# Kohler's inequality for Matthiessen's rule

**Claim.** Two scattering mechanisms have collision operators $P_1$ and $P_2$. Acting alone they give resistivities $\rho_1$ and $\rho_2$; together, with $P=P_1+P_2$, they give $\rho$. Then

$$\rho\ \ge\ \rho_1+\rho_2 ,$$

with equality if and only if the solutions $\phi_1,\phi_2$ of the two separate Boltzmann equations are proportional to each other.

## 1. Premises and conventions

- Electrons have charge $-e$, with $e>0$. The label $k$ stands for wave vector and spin; $-k$ reverses the wave vector and keeps the spin. The set of states is finite (a mesh in a crystal of volume $\Omega$).
- The state is steady and uniform. A weak field $E$ points along $z$; there is no magnetic field and no temperature gradient. Write $v(k)$ for the $z$ component of the velocity, nonzero for some $k$.
- Cubic symmetry holds for $P_1$, $P_2$ and $P$, so each conductivity tensor is a number $\sigma$ times the unit tensor, and $\rho=1/\sigma$.
- Energies are even, $\varepsilon(-k)=\varepsilon(k)$, so $v(-k)=-v(k)$.
- The transition rates of the two mechanisms add: $W=W_1+W_2$. Bands, temperature $T$ and chemical potential $\mu$ are the same in all three problems.
- Each mechanism obeys detailed balance with the Fermi function $f_0$. Phonons, where they scatter, stay in equilibrium.
- Each mechanism is inversion symmetric, and links every $k$ to $-k$ by some chain of allowed transitions.

Inner product and ansatz:

$$\langle a,b\rangle=\frac1\Omega\sum_k a(k)\,b(k),\qquad f=f_0+\Big(-\frac{\partial f_0}{\partial\varepsilon}\Big)\Phi .$$

$\Phi$ is an energy, of first order in $E$.

## 2. The linearised equation

**Collision term.** Write $f'=f(k')$, $W=W(k,k')$ for the rate $k\to k'$, and $W'=W(k',k)$. The net loss from $k$ is

$$-\Big(\frac{\partial f}{\partial t}\Big)_{\rm coll}=\sum_{k'}\big[f(1-f')W-f'(1-f)W'\big].$$

Put $g=f/(1-f)$. Each bracket becomes

$$(1-f)(1-f')\,\big[gW-g'W'\big].$$

Since $-\partial f_0/\partial\varepsilon=f_0(1-f_0)/k_BT$, the first-order change of $\ln g$ is

$$\frac{\delta f}{f_0(1-f_0)}=\frac{\Phi}{k_BT},\qquad\text{so}\qquad g=g_0\Big(1+\frac{\Phi}{k_BT}\Big).$$

Detailed balance reads $g_0W=g_0'W'$. The zeroth order of the square bracket vanishes, so the prefactor is needed at zeroth order alone:

$$(P\Phi)(k)=\frac1{k_BT}\sum_{k'}\mathcal P(k,k')\,[\Phi(k)-\Phi(k')],\qquad \mathcal P(k,k')=f_0(1-f_0')W .$$

By detailed balance $\mathcal P(k,k')=\mathcal P(k',k)\ge0$. Since $\mathcal P$ is linear in $W$, additive rates give $P=P_1+P_2$.

**Drift term.** The force is $-eE$. To first order in $E$ the drift term contains $f_0$:

$$-eEv\,\frac{\partial f_0}{\partial\varepsilon}=\Big(\frac{\partial f}{\partial t}\Big)_{\rm coll}=-P\Phi .$$

Hence

$$P\Phi=E\,X,\qquad X=-e\,v\,\Big(-\frac{\partial f_0}{\partial\varepsilon}\Big).$$

**Current.** The equilibrium part carries none, because $v$ is odd and $f_0$ even:

$$j=\frac1\Omega\sum_k(-e)v\Big(-\frac{\partial f_0}{\partial\varepsilon}\Big)\Phi=\langle X,\Phi\rangle .$$

The same $X$ drives the equation and measures the current. It does not depend on the scattering mechanism.

## 3. Symmetry and positivity

For any $\Phi,\Psi$, exchange the names $k,k'$ in the double sum and average the two forms:

$$\langle\Psi,P_i\Phi\rangle=\frac1{2k_BT\,\Omega}\sum_{k,k'}\mathcal P_i(k,k')\,[\Psi(k)-\Psi(k')][\Phi(k)-\Phi(k')].$$

So $P_i$ is symmetric and $\langle\Phi,P_i\Phi\rangle\ge0$.

**Odd functions.** $X$ is odd. Inversion symmetry, $\mathcal P_i(-k,-k')=\mathcal P_i(k,k')$, makes $P_i$ map odd functions to odd functions. Work in the space of odd functions from here on.

**Definiteness.** Let $\Phi$ be odd with $\langle\Phi,P_i\Phi\rangle=0$. Every term of the sum vanishes, so $\Phi(k)=\Phi(k')$ across each allowed transition. Following the chain from $k$ to $-k$ gives $\Phi(k)=\Phi(-k)=-\Phi(k)$, hence $\Phi=0$. Thus $P_1$, $P_2$ and their sum are positive definite on odd functions, and each has an inverse there.

Define the solutions per unit field:

$$P_i\phi_i=X,\qquad P\phi=X,\qquad \sigma_i=\langle X,\phi_i\rangle,\qquad \sigma=\langle X,\phi\rangle .$$

Since $\sigma_i=\langle\phi_i,P_i\phi_i\rangle$ and $X\ne0$, all conductivities are positive.

## 4. Proof of the inequality

Normalise every solution to unit current:

$$u_i=\phi_i/\sigma_i,\qquad u=\phi/\sigma,\qquad \langle X,u_i\rangle=\langle X,u\rangle=1 .$$

Then $P_iu_i=\rho_iX$ and $Pu=\rho X$.

**Step 1: one mechanism.** Let $w$ be any odd function with $\langle X,w\rangle=1$. Expand, using the symmetry of $P_i$:

$$\langle w-u_i,P_i(w-u_i)\rangle=\langle w,P_iw\rangle-2\langle w,P_iu_i\rangle+\langle u_i,P_iu_i\rangle .$$

The middle term is $-2\rho_i\langle w,X\rangle=-2\rho_i$. The last is $\rho_i\langle u_i,X\rangle=\rho_i$. Therefore

$$\langle w,P_iw\rangle=\rho_i+\langle w-u_i,P_i(w-u_i)\rangle\ \ge\ \rho_i .$$

This is the variational principle: at unit current, $\langle w,P_iw\rangle$ has the minimum $\rho_i$, reached at $w=u_i$ and nowhere else.

**Step 2: both mechanisms.** For the true joint solution,

$$\rho=\langle u,Pu\rangle=\langle u,P_1u\rangle+\langle u,P_2u\rangle .$$

Insert Step 1 with $w=u$, once for each $i$:

$$\boxed{\ \rho-\rho_1-\rho_2=\sum_{i=1,2}\langle u-u_i,\,P_i(u-u_i)\rangle\ \ge\ 0\ }$$

The right side is the cost of compromise: one distribution $u$ must serve two operators whose separate minima lie at $u_1$ and $u_2$.

**Step 3: equality requires proportional solutions.** If the sum is zero, both terms are zero. Definiteness gives $u=u_1$ and $u=u_2$, so $\phi_1/\sigma_1=\phi_2/\sigma_2$.

**Step 4: proportional solutions give equality.** Let $\phi_2=c\,\phi_1$; then $c=\sigma_2/\sigma_1>0$. From $P_2\phi_1=X/c$,

$$P\phi_1=\Big(1+\frac1c\Big)X\quad\Rightarrow\quad \phi=\frac{\phi_1}{1+1/c}\quad\Rightarrow\quad \rho=\rho_1\Big(1+\frac1c\Big)=\rho_1+\rho_2 .$$

This completes the proof.

## 5. Three consequences

**Upper bound.** Step 1 applies equally to $P$. Use $w=u_1$ as trial function:

$$\rho_1+\rho_2\ \le\ \rho\ \le\ \rho_1+\langle u_1,P_2u_1\rangle .$$

**Relaxation times.** Suppose $P_i\Phi=(-\partial f_0/\partial\varepsilon)\,\Phi/\tau_i(k)$ on odd functions. Then $\phi_i=-e\,v\,\tau_i$. Matthiessen's rule holds as an equality if and only if $\tau_2/\tau_1$ has the same value on all states with $v\ne0$. Each $\tau_i$ may still vary over the Fermi surface.

**Proportional operators are not required.** Take two-component vectors with $X=(1,2)$ and

$$P_1=\begin{pmatrix}2&-1\\-1&3\end{pmatrix},\qquad P_2=\begin{pmatrix}3/2&-1\\-1&2\end{pmatrix}.$$

These matrices are not proportional. Yet $\phi_1=(1,1)$ and $\phi_2=(2,2)$, so $\rho_1=1/3$, $\rho_2=1/6$ and $\rho=1/2$.

## 6. Two groups: neck and belly

Take a model metal of the copper–gold kind. Mechanism 1 is phonon scattering in the host; mechanism 2 is scattering by dissolved gold. The model has two groups of electrons, neck ($n$) and belly ($b$).

**Model premises.**

- In group $g$ the velocity is $v=\pm v_g$, which gives four classes $n+,n-,b+,b-$.
- $\Phi=\pm a_g$, constant within a class and odd.
- $D_g=\Omega^{-1}\sum_{k\in g}(-\partial f_0/\partial\varepsilon)$ is the thermally averaged density of states of the group, both signs and both spins included.

**Reduction to a matrix.** Let $R_{cc'}$ be the sum of $\mathcal P/(k_BT\,\Omega)$ over $k$ in class $c$ and $k'$ in class $c'$. For one mechanism set

- $R_n$ for $n+\leftrightarrow n-$, and $R_b$ for $b+\leftrightarrow b-$;
- $R_\rightarrow$ for each neck–belly pair of equal sign;
- $R_\leftarrow$ for each neck–belly pair of opposite sign.

Each unordered pair of classes contributes $R_{cc'}$ times the squared difference of $\Phi$:

$$\langle\Phi,P\Phi\rangle=4R_na_n^2+4R_ba_b^2+2R_\rightarrow(a_n-a_b)^2+2R_\leftarrow(a_n+a_b)^2 .$$

Use $(a_n+a_b)^2=2a_n^2+2a_b^2-(a_n-a_b)^2$ and define

$$D_g\gamma_g=4(R_g+R_\leftarrow),\qquad \kappa=2(R_\rightarrow-R_\leftarrow).$$

The form becomes $D_n\gamma_na_n^2+D_b\gamma_ba_b^2+\kappa(a_n-a_b)^2$, with matrix

$$M=\begin{pmatrix}D_n\gamma_n+\kappa&-\kappa\\-\kappa&D_b\gamma_b+\kappa\end{pmatrix}.$$

For $\gamma_g>0$ and $\kappa\ge0$ it is positive definite. Multiplying $P\Phi=EX$ by the sign of $v$ and summing over each group gives $Ma=Ex$ with $x_g=-e\,v_gD_g$. The current is $j=x_na_n+x_ba_b$. Sections 3 and 4 used symmetry, definiteness and a common $X$, so their results hold for $M_1$, $M_2$ and $x$. The term $\kappa$ couples the groups; with $\kappa\ne0$ the operator is not a set of relaxation times.

**Neck share of the current.** A vector with unit current has one free parameter, the share $s$ carried by the neck group:

$$w=\Big(\frac{s}{x_n},\ \frac{1-s}{x_b}\Big).$$

For mechanism $i$ set

$$A_i=\frac{D_n\gamma_{n,i}+\kappa_i}{x_n^2},\qquad B_i=\frac{D_b\gamma_{b,i}+\kappa_i}{x_b^2},\qquad K_i=\frac{\kappa_i}{x_nx_b}.$$

Then

$$r_i(s)=w^{T}M_iw=A_is^2-2K_is(1-s)+B_i(1-s)^2 .$$

Complete the square:

$$r_i(s)=\rho_i+m_i(s-s_i)^2,$$

$$m_i=A_i+B_i+2K_i,\qquad s_i=\frac{B_i+K_i}{m_i},\qquad \rho_i=\frac{A_iB_i-K_i^2}{m_i}.$$

**Joint minimum.** The variational principle for $P$ says $\rho=\min_s\,[r_1(s)+r_2(s)]$. Setting the derivative to zero gives

$$s=\frac{m_1s_1+m_2s_2}{m_1+m_2},\qquad s-s_1=\frac{m_2(s_2-s_1)}{m_1+m_2},\qquad s-s_2=\frac{m_1(s_1-s_2)}{m_1+m_2}.$$

Insert these in $m_1(s-s_1)^2+m_2(s-s_2)^2$:

$$\boxed{\ \rho=\rho_1+\rho_2+\Delta,\qquad \Delta=\frac{m_1m_2}{m_1+m_2}\,(s_1-s_2)^2\ }$$

$\Delta$ vanishes if and only if phonons alone and gold alone send the same share of current through the necks.

**Gold content.** Let the gold rates be proportional to a factor $c$, so $M_2\to cM_2$. Then $\rho_2\to c\rho_2$ and $m_2\to cm_2$, while $s_2$ stays fixed, and

$$\Delta(c)=\frac{c\,m_1m_2}{m_1+c\,m_2}\,(s_1-s_2)^2 .$$

It starts with slope $m_2(s_1-s_2)^2$ and tends to $m_1(s_1-s_2)^2$ for $c\to\infty$. The initial slope of the total resistivity in $c$ is therefore $\rho_2+m_2(s_1-s_2)^2$, which exceeds $\rho_2$ whenever $s_1\ne s_2$.

## 7. Numerical illustration

All parameters below are assumed values of the model, not measured values of copper, gold or their alloys.

| Assumed parameter | neck | belly |
|---|---|---|
| $D_g$ in 1/(eV cm³) | 6 × 10²¹ | 2 × 10²² |
| $v_g$ in m/s | 5 × 10⁵ | 7 × 10⁵ |
| phonon rate $\gamma_{g,1}$ in 1/s | 5 × 10¹³ | 2.5 × 10¹³ |
| gold rate $\gamma_{g,2}$ in 1/s | 4 × 10¹² | 10¹³ |

For phonons, $\kappa_1=D_n\nu$ with an assumed $\nu=$ 10¹³ 1/s. For gold, $\kappa_2=0$ is assumed: neck–belly scattering with and without reversal of sign is equally frequent.

The formulas of Section 6 give:

| | phonons alone | gold alone | both |
|---|---|---|---|
| neck share of current | 0.0938 | 0.277 | 0.107 |
| $m_i$, and $m_1+m_2$, in Ω m | 2.85 × 10⁻⁷ | 2.30 × 10⁻⁸ | 3.08 × 10⁻⁷ |
| resistivity in Ω m | 1.533 × 10⁻⁸ | 4.606 × 10⁻⁹ | 2.064 × 10⁻⁸ |

- Sum of the separate resistivities: $\rho_1+\rho_2=$ 1.993 × 10⁻⁸ Ω m.
- Excess: $\Delta=$ 7.13 × 10⁻¹⁰ Ω m, which is 3.58 percent of that sum.
- Upper bound from the phonon solution as trial function: $\rho_1+r_2(s_1)=$ 2.070 × 10⁻⁸ Ω m. The joint value lies between the two bounds.

Gold alone sends a larger share of the current through the necks than phonons alone. The joint distribution settles between the two, and both quadratic costs are positive. Subtracting $\rho_1$ from $\rho$ to obtain the gold contribution would give 1.15 times the true $\rho_2$ of this model.

How does the excess over Matthiessen's rule change with the gold content? The plot shows $\Delta(c)$ when both gold rates of the table are multiplied by $c$ and the phonon rates, $\kappa_1$, $D_g$ and $v_g$ are held fixed. The excess first follows the linear law, then bends towards its limit; the two asymptotes cross at $c=m_1/m_2=$ 12.4, where $\Delta$ is half the limit.

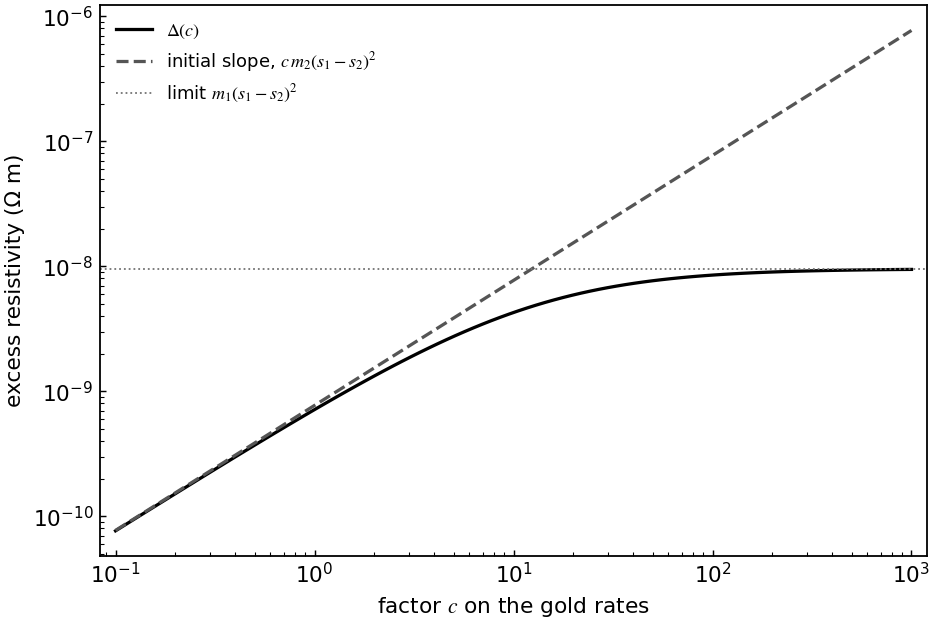

